# Finding a coupling from a population curve

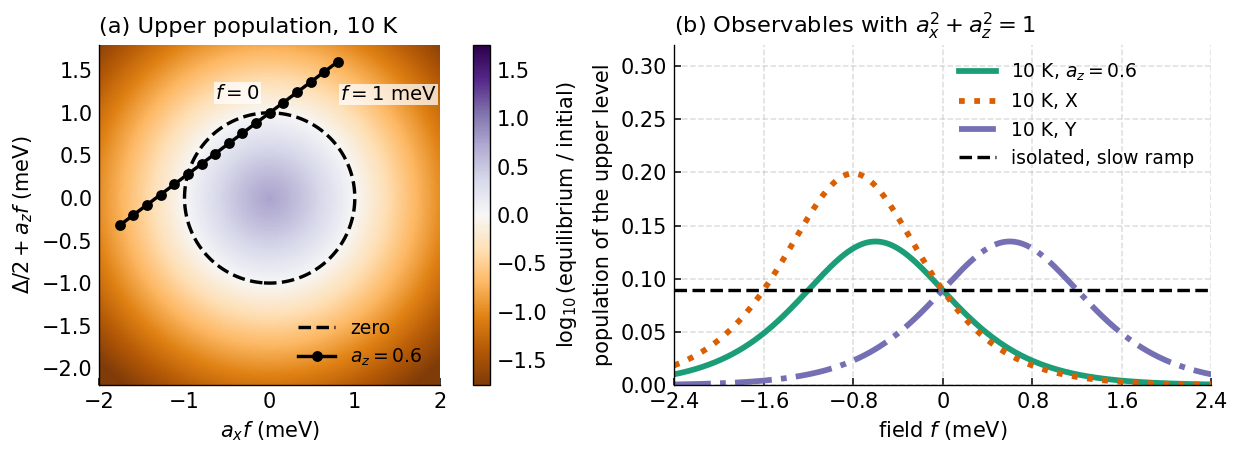

**Exercise.** A model two-level system in a field $f$ has energies $\pm E$, with

$$E^2=(\Delta/2+a_zf)^2+(a_xf)^2,\qquad a_x^2+a_z^2=1.$$

Here $\Delta$ is the zero-field gap; $a_z$ and $a_x$ are dimensionless couplings. Curve X in panel (b) shows the upper level's equilibrium population at 10 K, where $kT=0.862$ meV.

1. Find $\Delta$ from panel (a), then $a_z$ for X from where it meets the dashed line.
2. Test your result against the peak height.
3. Can X reveal the sign of $a_x$?

**Solution.**

1. In panel (a), the point $f=0$ lies at height $\Delta/2=1$ meV, so $\Delta=2$ meV. Expanding,

$$E^2=\Delta^2/4+\Delta a_zf+f^2.$$

At fixed temperature, equal populations mean equal $E$. The crossings are therefore at $f=0$ and $f=-a_z\Delta$. The second is read at $-1.6$ meV, giving $a_z=0.8$.

2. The peak lies midway between the crossings, where $E$ is smallest: $E=|a_x|\Delta/2$. With $|a_x|=\sqrt{1-0.8^2}=0.6$, this is 0.6 meV. The predicted population is

$$\frac{1}{e^{2E/kT}+1}=\frac{1}{e^{1.2/0.862}+1}\approx0.20,$$

matching the peak. The coupling $a_x$ keeps the levels apart, so the population stays below one half.

3. No. Only $a_x^2$ enters $E$.